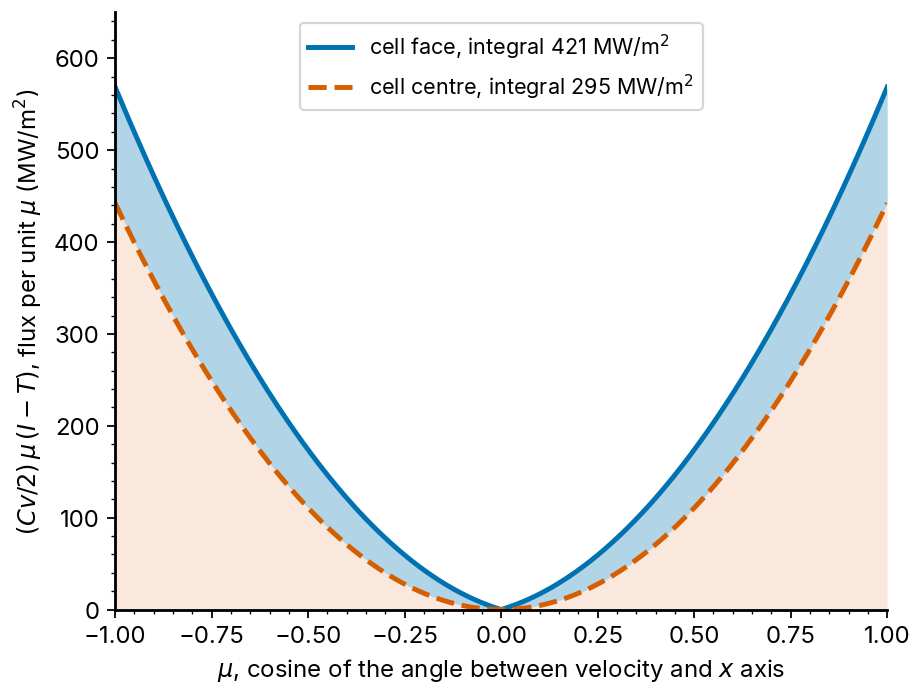

The curves show how each direction contributes to the heat flux in the middle of a film of gray phonons (one speed, one free path $\Lambda=7$ nm), computed with first-order upwind cells of width $d=4$ nm.

**Prediction: halve $\Lambda$, and keep the cells, the heat capacity, the phonon speed and the interior temperature gradient.**

Measure the blue band vertically at $\mu=1$, then at $\mu=0.5$. The thickness halves, so the band grows as $|\mu|$, while the dashed curve grows as $\mu^2$. One factor of $\mu$ is the velocity along $x$. The dashed curve gets its second from the distance travelled since scattering, $|\mu|\Lambda$. The band has no second factor: upwinding fetches every phonon's temperature from an extra $d/2$ upstream, whatever its direction.

The dashed parabola should therefore sink to half its height, with the band riding on it at unchanged thickness. The kink at $\mu=0$ stays equally sharp. The face integral falls only to $295/2+(421-295)\approx 274$ MW/m², and the relative excess doubles.

A marker to test: find the positive $\mu$ where the solid curve stands twice as high as the dashed one. There $\mu\Lambda=d/2$. After the change, this point should lie at twice that $\mu$, beyond the middle of the right half.